Selectivity of a hyperbolic-secant π pulse

Two hole spins in neighbouring dots share one microwave drive. The drive is resonant with the first spin and detuned from the second. The goal is the probability that a pulse with a hyperbolic-secant envelope flips a spin at any given detuning. Stops marked "Predict" ask for the next step before it is shown.

1. Premises and conventions

Each dot holds one hole, modelled as a two-level system with a lower state |g⟩ and an upper state |u⟩. Their energy difference is ħω₀, with ω₀ an angular frequency. The two dots do not interact, and there is no relaxation or dephasing. It is then enough to study one spin with a general ω₀.

With σz = |u⟩⟨u| − |g⟩⟨g| and σx = |u⟩⟨g| + |g⟩⟨u|, the driven spin has the Hamiltonian

H(t) = (ħω₀/2) σz + ħ W(t) cos(ωt) σx.

The carrier ω is constant. The envelope is

W(t) = W₀ sech(t/T), with W₀ > 0 and T > 0,

and it extends over all times. The detuning is D = ω₀ − ω. Both W and D are angular frequencies, so a frequency spacing Δf in hertz corresponds to |D| = 2πΔf.

Predict: which frame removes the carrier from the Hamiltonian?

Take the frame that rotates at ω: |ψ′⟩ = U|ψ⟩ with U = exp(iωtσz/2). The new Hamiltonian is U H U† + iħ(dU/dt)U†. The second term equals −(ħω/2)σz, which turns ω₀ into D. The factor U multiplies |u⟩⟨g| by exp(iωt), and

cos(ωt) exp(iωt) = [1 + exp(2iωt)]/2.

The rotating-wave premise is that the part with exp(2iωt), and its conjugate, is dropped. What remains is

H′(t) = (ħ/2) [D σz + W(t) σx].

The factor 1/2 in front of W fixes the meaning of the envelope: on resonance, W is the angular rate at which the spin turns about the x axis.

2. Two amplitudes and one equation

Write the amplitudes of |ψ′⟩ as

g-amplitude = a(t) exp(iDt/2), u-amplitude = b(t) exp(−iDt/2).

The exponentials carry the free evolution, so a and b change through the drive alone. Substitution in the Schrödinger equation gives

i da/dt = (W/2) exp(−iDt) b,
i db/dt = (W/2) exp(+iDt) a.

The spin starts in the lower state: a → 1 and b → 0 as t → −∞. The flip probability is P = |b(∞)|². Since the evolution is unitary, also P = 1 − |a(∞)|².

Predict: what is P at D = 0?

At D = 0 the exponentials equal 1. With the accumulated angle Θ(t) = ∫ W dt′, taken from −∞ to t, the solution is a = cos(Θ/2), b = −i sin(Θ/2). The integral of sech s over the real line is π, so the total angle is πW₀T and

P(D = 0) = sin²(πW₀T/2).

This result will serve as a check on the general one.

For D ≠ 0, eliminate b. The first amplitude equation gives

b = (2i/W) exp(iDt) da/dt.

Differentiate this and insert it in the second equation:

2i exp(iDt) [a″/W + iD a′/W − W′a′/W²] = −i (W/2) exp(iDt) a,

where primes on a and W denote time derivatives. Multiplication by W exp(−iDt)/(2i) yields

a″ + (iD − W′/W) a′ + (W²/4) a = 0.

Measure time in units of T through s = t/T, and define two pure numbers:

δ = DT, κ = W₀T/2.

For the secant envelope, T W′/W = −tanh s. Therefore

d²a/ds² + (iδ + tanh s) da/ds + κ² sech²s · a = 0. (A)

3. A variable that makes the coefficients rational

Predict: equation (A) contains tanh s and sech²s. Which variable, running from 0 to 1, turns both into polynomials?

Choose

z = (1 + tanh s)/2.

The start of the pulse is z = 0 and its end is z = 1. The pieces become

tanh s = 2z − 1,
sech²s = 1 − tanh²s = 4z(1 − z),
dz/ds = (1/2) sech²s = 2z(1 − z).

The derivatives of a follow from the chain rule:

da/ds = 2z(1 − z) da/dz,
d²a/ds² = 4z²(1 − z)² d²a/dz² + 4z(1 − z)(1 − 2z) da/dz.

Insert them in (A) and divide by 4z(1 − z). The coefficient of da/dz is then

(1 − 2z) + (iδ + 2z − 1)/2 = (1 + iδ)/2 − z.

So the amplitude obeys

z(1 − z) d²a/dz² + (c − z) da/dz + κ² a = 0, with c = (1 + iδ)/2. (B)

Gauss's hypergeometric equation reads

z(1 − z) F″ + [c − (p + q + 1)z] F′ − pq F = 0.

Predict: which p and q turn it into (B)?

Comparison requires p + q = 0 and pq = −κ². The choice p = κ, q = −κ satisfies both. The detuning enters through c, and the drive strength enters through p and q.

4. The initial condition selects one solution

Near z = 0 the two independent solutions of (B) are

F(κ, −κ; c; z), which tends to 1,

and

z^(1−c) F(1 − c + κ, 1 − c − κ; 2 − c; z), which tends to 0.

They are independent because 1 − c has real part 1/2 and so is not an integer.

Predict: the second solution vanishes at z = 0. Does a → 1 then suffice to exclude it?

It does not, because any multiple of the second solution could be added without changing a at z = 0. The condition on b decides. In the variable z, the expression for b becomes

b = (i/κ) exp(iδs) √(z(1 − z)) da/dz.

For the first solution da/dz is finite at z = 0, so b → 0 as √z. For the second solution da/dz behaves as (1 − c) z^(−c), whose modulus is |1 − c| z^(−1/2). Its contribution to |b| tends to |1 − c|/κ, which is nonzero. Since b must vanish at the start, the second solution has coefficient zero. The condition a → 1 sets the first coefficient to one:

a = F(κ, −κ; c; z).

A case with a short series checks the algebra. For κ = 1 the series stops after two terms:

a = 1 − z/c, b = −(i/c) exp(iδs) √(z(1 − z)).

Direct differentiation shows that this pair solves both amplitude equations with W₀T = 2. At z = 1 it gives b = 0 for every δ. A pulse of total angle 2π thus returns the spin to its initial state, up to a phase, at every detuning.

5. The end of the pulse

The final amplitude is the value of F at z = 1. Gauss's summation theorem states

F(p, q; c; 1) = Γ(c) Γ(c − p − q) / [Γ(c − p) Γ(c − q)],

provided Re(c − p − q) > 0 and c is not zero or a negative integer. Here c − p − q = c has real part 1/2, so both conditions hold. The series converges at z = 1, and by Abel's theorem its sum there is the limit reached at the end of the pulse. Hence

a(∞) = Γ(c)² / [Γ(c − κ) Γ(c + κ)]. (C)

If a Gamma function in the denominator has a pole, its reciprocal is read as zero.

Predict: P needs |a(∞)|². Which identity turns a product of Gamma functions into a trigonometric function?

The reflection formula, written symmetrically about 1/2, is

Γ(1/2 + w) Γ(1/2 − w) = π / cos(πw).

First set w = iδ/2. The two factors are complex conjugates, so

|Γ(c)|² = π / cosh(πδ/2).

Next set w = κ − iδ/2. One factor is Γ(1/2 − κ + iδ/2) = Γ(c − κ). The other is Γ(1/2 + κ − iδ/2), the conjugate of Γ(c + κ). Thus

|Γ(c − κ)| |Γ(c + κ)| = π / |cos(πκ − iπδ/2)|.

With x = πκ and y = πδ/2, the addition theorem gives

cos(x − iy) = cos x cosh y + i sin x sinh y.

Its squared modulus is

cos²x cosh²y + sin²x sinh²y = cosh²y − sin²x,

where sinh²y = cosh²y − 1 was used. Now square the modulus of (C). The factors π² cancel:

|a(∞)|² = (cosh²y − sin²x) / cosh²y = 1 − sin²x sech²y.

Unitarity turns this into the flip probability. Restoring κ = W₀T/2 and δ = DT gives

P = sin²(πW₀T/2) sech²(πDT/2). (D)

This identity holds for every W₀ > 0 and every real D within the premises of section 1. At D = 0 it reproduces the result of section 2, and at W₀T = 2 it vanishes for every D, as section 4 found.

6. An independent check for a weak pulse

Predict: what does first-order perturbation theory give for b(∞)?

To first order in W₀, set a = 1 in the equation for b and integrate:

b(∞) ≈ −iκ J, with J = ∫ exp(iδs) sech s ds over the real line.

The integral follows from a contour. Close the real axis with the line Im s = π, traversed backwards. On that line cosh changes sign and the exponential gains exp(−πδ), so the two long sides together give [1 + exp(−πδ)] J. The short sides vanish as they move to infinity, because |sech s| tends to zero there while the exponential stays bounded. The enclosed pole at s = iπ/2 has residue exp(−πδ/2)/i. The residue theorem gives

[1 + exp(−πδ)] J = 2π exp(−πδ/2), so J = π sech(πδ/2).

Therefore P ≈ (πκ)² sech²(πδ/2). The same expression follows from (D) when sin(πκ) is replaced by its first term πκ. This confirms the detuning factor and its scale without any hypergeometric function.

7. What selectivity means

Result (D) is a product of one factor for the drive strength and one for the detuning. Changing W₀ rescales the excitation profile in D without changing its shape.

Predict: which W₀ gives complete inversion on resonance with the smallest total angle?

The first factor equals 1 for the first time when πW₀T = π. The π pulse therefore has W₀ = 1/T, and its profile is

Pπ(D) = sech²(πDT/2).

For D ≠ 0, write y = π|D|T/2. Since cosh y = [exp(y) + exp(−y)]/2 is larger than exp(y)/2,

Pπ(D) < 4 exp(−π|D|T).

The off-resonant flip probability is thus exponentially small in |D|T. The width of the profile follows from cosh²y = 2, or y = ln(1 + √2). Half of the resonant probability is reached at

|D| = (2/(πT)) ln(1 + √2).

A design question can be answered by inversion. If the neighbour may flip with probability at most p, where 0 < p < 1, the requirement is

|D|T ≥ (2/π) arcosh(1/√p).

Suppose the neighbour couples to the drive with r times the strength of the target, with r > 0. Its envelope then has peak rW₀, and a π pulse on the target flips it with probability

sin²(πr/2) sech²(πDT/2) ≤ sech²(πDT/2).

Equal coupling, r = 1, attains this upper bound.

Predict: if the neighbour does not flip, has the pulse acted on it as the identity?

A flip probability contains no phase, so (C) must be consulted. The equations for a and b have a traceless Hermitian generator, so their propagator is a unitary matrix of determinant 1. Its first column is (a(∞), b(∞)), which fixes its second column as (−b(∞)*, a(∞)*). Write φ for the phase of a(∞). When b(∞) is neglected, the lower amplitude gains the factor exp(iφ) and the upper one exp(−iφ). The drive has then rotated the neighbour about z, with a relative phase of magnitude 2|φ|. For a π pulse with equal coupling, κ = 1/2 and c = (1 + iδ)/2, so

a(∞) = Γ(c)² / [Γ(iδ/2) Γ(1 + iδ/2)].

Population selectivity and phase neutrality are therefore separate requirements.

8. Numerical illustration: two germanium hole dots

Two Ge hole dots have resonance frequencies 200 MHz apart, and the pulse has T = 5 ns. Both spins are assumed to feel the same envelope. The numbers are those of the two-level model with the premises of section 1.

The drive is resonant with the first dot. Its π-pulse condition sets the peak

W₀ = 1/T = 2.00 × 10⁸ rad/s,

which is W₀/(2π) = 31.8 MHz. The first spin then flips with P = 1.

Predict: which number stands for D at the second dot?

D is an angular frequency, so the spacing must be multiplied by 2π:

|D| = 2πΔf = 1.26 × 10⁹ rad/s,
|D|T = 6.28,
π|D|T/2 = 9.87.

The second spin flips with probability

P = sech²(π|D|T/2) = 1.07 × 10⁻⁸.

Leaving out the factor 2π would give 0.159 instead. That value belongs to dots spaced by Δf/(2π) = 31.8 MHz.

The profile falls to half its maximum at a frequency offset |D|/(2π) of 17.9 MHz. The spacing of the dots is 11.2 times this half-width.

The frequency offset |D|/(2π) is varied in the plot, which shows the flip probability of the π pulse and its upper bound 4 exp(−π|D|T) on a logarithmic scale, with T = 5 ns and W₀ = 1/T held fixed. The profile is rounded near resonance and then falls almost as a straight line, where the bound and the exact result can hardly be told apart. The vertical line marks the second dot, which lies far down this exponential tail.

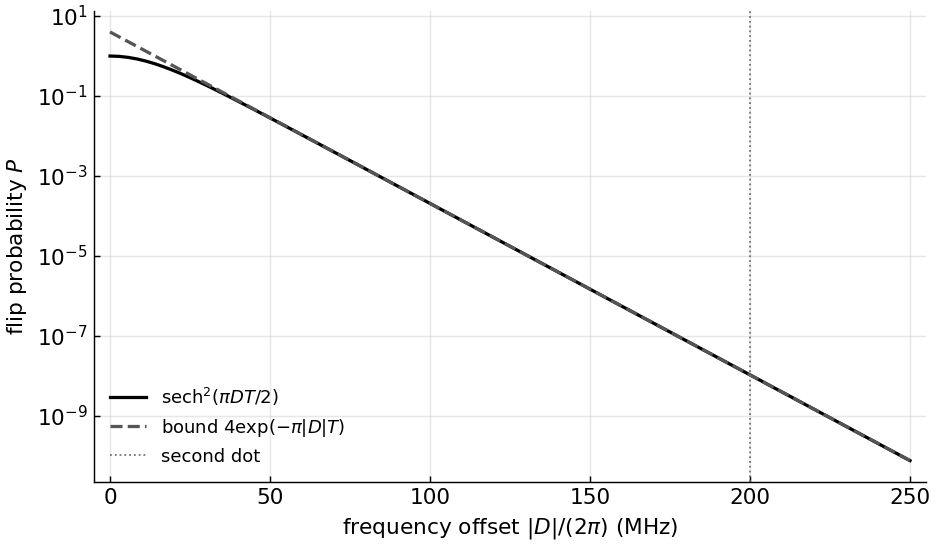

The phase follows from the Gamma functions of section 7. It gives 2|φ| = 0.160 rad, or 9.16 degrees. To leave the second spin as if no pulse had been applied, this z rotation must be undone, for instance by shifting the phase reference of its later pulses. Its residual flip probability remains 1.07 × 10⁻⁸.